## Heitler–London exchange of distant hydrogenic donors: a limit with the wrong sign

### Premises and result

Two donors, with centres $A$ and $B$ fixed at distance $R$, each have charge $+e$ and share two electrons. The electrons belong to one isotropic parabolic band of mass $m$, in a medium of permittivity $\varepsilon$. The units of length and energy are

$$a=\frac{4\pi\varepsilon\hbar^2}{me^2},\qquad E_a=\frac{e^2}{4\pi\varepsilon a},\qquad x=\frac Ra .$$

In these units the spin-independent Hamiltonian is

$$H=\sum_{i=1}^{2}\left(-\tfrac12\nabla_i^2-\frac1{r_{Ai}}-\frac1{r_{Bi}}\right)+\frac1{r_{12}}+\frac1x .$$

The exchange splitting is $J=E_t-E_s$, the lowest triplet energy minus the lowest singlet energy, so $J>0$ means a singlet ground state. The Heitler–London value behaves at large $x$ as

$$J_{HL}\to 2E_a x^3e^{-2x}\left[\frac{28}{45}-\frac{2}{15}(\gamma+\ln x)\right],$$

where $\gamma$ is Euler's constant. This form becomes negative at large $x$, whereas the exact $J$ of the same Hamiltonian is positive at every finite $x$.

### Sign of the exact splitting

By Zhislin's theorem, this neutral system with fixed centres has a lowest level below its continuum. The corresponding eigenfunction of a Schrödinger operator with real Coulomb potentials is unique up to a factor and can be chosen positive. Interchanging the electrons turns it into plus or minus itself, and positivity selects plus. It is therefore symmetric in space and belongs to the singlet.

Triplet functions are antisymmetric in space, hence orthogonal to it. Since the lowest level is isolated and nondegenerate, the triplet energies start strictly above it. Thus $J>0$.

### Heitler–London energies

Let $\psi_A=e^{-r_A}/\sqrt\pi$, $\psi_B=e^{-r_B}/\sqrt\pi$ and $S=\langle\psi_A|\psi_B\rangle$. The trial functions are

$$\Psi_\pm=\frac{\psi_A(1)\psi_B(2)\pm\psi_B(1)\psi_A(2)}{\sqrt{2(1\pm S^2)}},$$

with plus for the singlet. Each orbital solves its own one-centre problem with energy $-\tfrac12$, so

$$H\psi_A(1)\psi_B(2)=(-1+W)\psi_A(1)\psi_B(2),\qquad W=\frac1x+\frac1{r_{12}}-\frac1{r_{B1}}-\frac1{r_{A2}} .$$

Let $C$ be the expectation value of $W$ in $\psi_A(1)\psi_B(2)$, and $X$ its matrix element between this product and the interchanged one. Then $E_\pm=-1+(C\pm X)/(1\pm S^2)$, and

$$\frac{J_{HL}}{E_a}=\frac{C-X}{1-S^2}-\frac{C+X}{1+S^2}=\frac{2(S^2C-X)}{1-S^4}.$$

With $k=\langle\psi_A|1/r_B|\psi_B\rangle$ and

$$K=\iint\frac{\psi_A(1)\psi_B(1)\,\psi_A(2)\psi_B(2)}{r_{12}}\,d^3r_1\,d^3r_2,$$

the definition of $W$ gives $X=S^2/x+K-2Sk$.

### Overlap, attraction and Coulomb term

Use $\xi=(r_A+r_B)/x$ and $\eta=(r_A-r_B)/x$, with $\xi\ge1$ and $-1\le\eta\le1$. The volume element is $(x^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\phi$, and $\psi_A\psi_B=e^{-x\xi}/\pi$. Define $s_\pm=1\pm x+x^2/3$. Then

$$S=\frac{x^3}{4}\int_1^\infty e^{-x\xi}\left(2\xi^2-\tfrac23\right)d\xi=s_+e^{-x},$$

$$k=x^2\int_1^\infty \xi e^{-x\xi}\,d\xi=(1+x)e^{-x}.$$

The second line uses $1/r_B=2/[x(\xi-\eta)]$.

For $C$, a centre together with its own electron cloud is neutral and has the potential $v(r)=e^{-2r}(1+1/r)$, by Gauss's law. The other centre and its cloud feel this potential with opposite signs:

$$C=v(x)-\int\psi_A^2\,v(r_B)\,d^3r=e^{-2x}\left(\frac1x+\frac58-\frac{3x}4-\frac{x^2}6\right).$$

The integral follows from the same coordinates, because $\psi_A^2e^{-2r_B}=e^{-2x\xi}/\pi$.

### Two-electron exchange integral

Neumann's expansion, averaged over both azimuths, is

$$\frac1{r_{12}}\to\frac2x\sum_l(2l+1)P_l(\xi_<)Q_l(\xi_>)P_l(\eta_1)P_l(\eta_2).$$

The factor $\xi^2-\eta^2$ projects onto two terms:

- for $l=0$ its integral over $\eta$ is $2\xi^2-\tfrac23=\tfrac43P_2(\xi)$;
- for $l=2$ its integral with $P_2(\eta)$ is $-\tfrac4{15}$.

With $F(\xi)=\int_1^\xi P_2(\tau)e^{-x\tau}d\tau$ and twice the region $\xi_1>\xi_2$,

$$K=\frac{4x^5}{9}\int_1^\infty e^{-x\xi}F\left[P_2Q_0+\tfrac15Q_2\right]d\xi .$$

Now insert $Q_2=P_2Q_0-\tfrac32\xi$ and $P_2e^{-x\xi}F=\tfrac12(F^2)'$, then integrate by parts with $Q_0'=-1/(\xi^2-1)$. The boundary terms vanish: at $\xi=1$ the linear zero of $F$ outweighs the logarithm in $Q_0$, and at infinity $Q_0\to0$ while $F$ stays finite. Hence

$$K=\frac{4x^5}{15}\int_1^\infty\frac{F^2}{\xi^2-1}\,d\xi-\frac{2x^5}{15}\int_1^\infty\xi e^{-x\xi}F\,d\xi .$$

Put $t=x(\xi-1)$ and $p(t)=P_2(\xi)+3\xi/x+3/x^2$. Repeated integration by parts gives $F=(e^{-x}/x)\,f$, where $f=p_+-e^{-t}p(t)$ and $p_+=p(0)=3s_+/x^2$. Therefore

$$K=\frac{2x^3}{15}e^{-2x}\,(I-N),$$

$$I=\int_0^\infty f^2\left[\frac1t-\frac1{t+2x}\right]dt,\qquad N=\int_0^\infty\left(1+\frac tx\right)e^{-t}f\,dt .$$

The second integral is elementary:

$$N=\frac12+\frac3{2x}+\frac{15}{8x^2}+\frac{15}{16x^3}.$$

For $I$, let $p_-=p(-2x)=3s_-/x^2$. Polynomial division gives

$$\frac pt-\frac p{t+2x}=\frac{p_+}t-\frac{p_-}{t+2x}+\frac3x,$$

$$\frac{p^2}t-\frac{p^2}{t+2x}=\frac{p_+^2}t-\frac{p_-^2}{t+2x}+\frac1x\left(3p+\frac{9\xi}x+3+\frac{27}{x^2}\right).$$

After multiplication by $-2p_+e^{-t}$ and $e^{-2t}$ respectively, the polynomial remainders integrate to

$$-\frac3x-\frac{27}{4x^2}+\frac{45}{8x^3}.$$

The remaining terms need two integrals. The first is

$$\int_0^\infty\left[\frac{(1-e^{-t})^2}{t}-\frac1{t+2x}\right]dt=\gamma+\ln x .$$

It follows from $(1-e^{-t})^2=2(1-e^{-t})-(1-e^{-2t})$ and $\int_0^T(1-e^{-nt})\,dt/t=\ln(nT)+\gamma+o(1)$ as $T\to\infty$. The second is $\int_0^\infty e^{-nt}dt/(t+2x)=e^{2nx}E_1(2nx)$, with $E_1(z)=\int_z^\infty e^{-u}du/u$. Collecting all parts,

$$e^{2x}K=\frac58-\frac{23x}{20}-\frac{3x^2}5-\frac{x^3}{15}+\frac6{5x}\left[s_+^2(\gamma+\ln x)-s_-^2e^{4x}E_1(4x)+2s_+s_-e^{2x}E_1(2x)\right].$$

All quantities in $J_{HL}$ are now known in closed form.

### Large separation

The product $S^2C$ and the change of the denominator from 1 carry an additional factor $e^{-2x}$ or smaller relative to the leading behaviour, apart from powers of $x$. Hence $J_{HL}/E_a\to-2X$. The three parts of $e^{2x}X$ have the leading terms

- $e^{2x}S^2/x\to x^3/9$;
- $-2e^{2x}Sk\to-2x^3/3$;
- $e^{2x}K\to x^3\left[-\tfrac1{15}+\tfrac2{15}(\gamma+\ln x)\right]$.

The terms with $E_1$ enter one power of $x$ lower, since $e^zE_1(z)=1/z+O(1/z^2)$. The constants add to $\tfrac19-\tfrac23-\tfrac1{15}=-\tfrac{28}{45}$, which proves the stated limit. Keeping the next power gives, with $\Lambda=\gamma+\ln x$,

$$\frac{J_{HL}}{E_a}=2e^{-2x}\left\{x^3\left[\frac{28}{45}-\frac{2\Lambda}{15}\right]+x^2\left[\frac52-\frac{4\Lambda}5\right]+O(x\ln x)\right\}.$$

The leading term changes from positive to negative at $x_0=e^{14/3-\gamma}$, which is 59.71. There $\Lambda=14/3$, and the next term in the braces is $-\tfrac{37}{30}x_0^2$, which is negative. The complete Heitler–London expression has a zero at the smaller value $x$ = 49.79, found from the closed form.

The plot below shows the leading form and the complete expression against $x$, both divided by the positive factor $E_ax^3e^{-2x}$, which leaves their signs unchanged. Throughout the plotted range the complete expression lies below the leading form and so turns negative first. Between the two marked zeros, at $x$ = 49.79 and 59.71, the leading form still has the opposite sign.

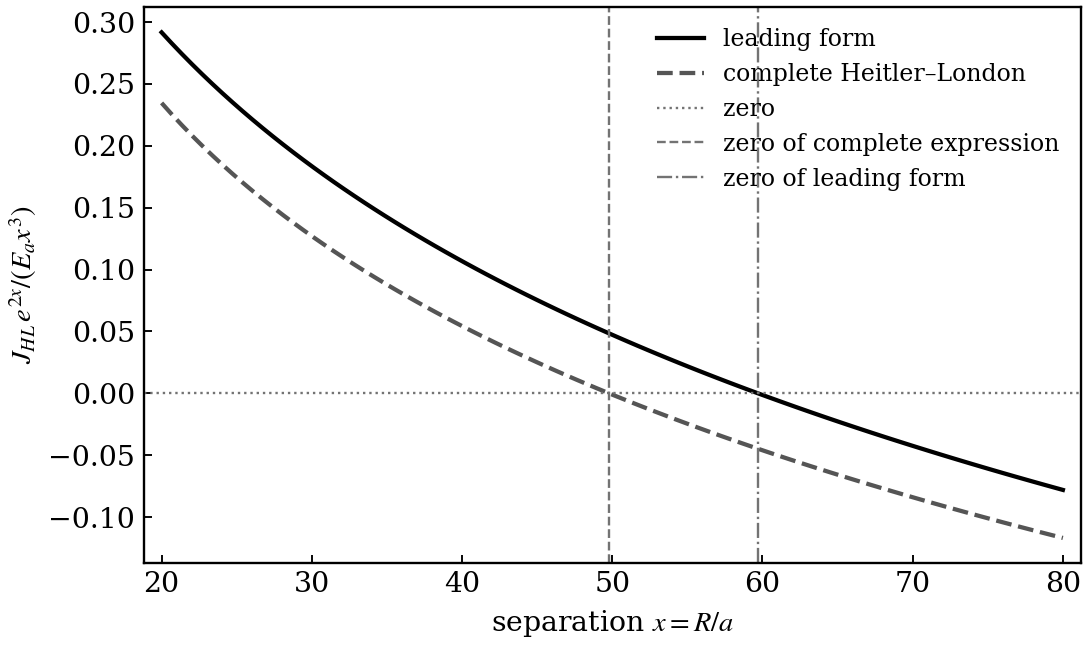

The wrong sign does not conflict with the variational principle. The trial energies exceed the exact ones by $\delta_s\ge0$ and $\delta_t\ge0$, so $J_{HL}=J+\delta_t-\delta_s$. A negative $J_{HL}$ together with $J>0$ requires $\delta_s>\delta_t+J$: the singlet error then exceeds the splitting itself.

### Illustration: donors in InP

Take $a$ = 8 nm and $R$ = 400 nm, so that $x$ = 50. The relative permittivity is 12.34 (compiled value at 300 K, Rakita 2019), which gives $E_a$ = 14.6 meV. The given radius fixes the mass $m$ of the donor model.

| Expression at this separation | $J$ (meV) |
|---|---|
| Leading form | 3.21 × 10⁻³⁹ |
| Complete Heitler–London formula | −6.93 × 10⁻⁴¹ |

The leading form is still positive here and changes sign at $R=x_0a$, which is 478 nm. The complete formula is already negative, because its zero lies at $R$ = 398 nm. The exact splitting of the model is positive at this separation, so the complete Heitler–London formula predicts the wrong ground-state spin.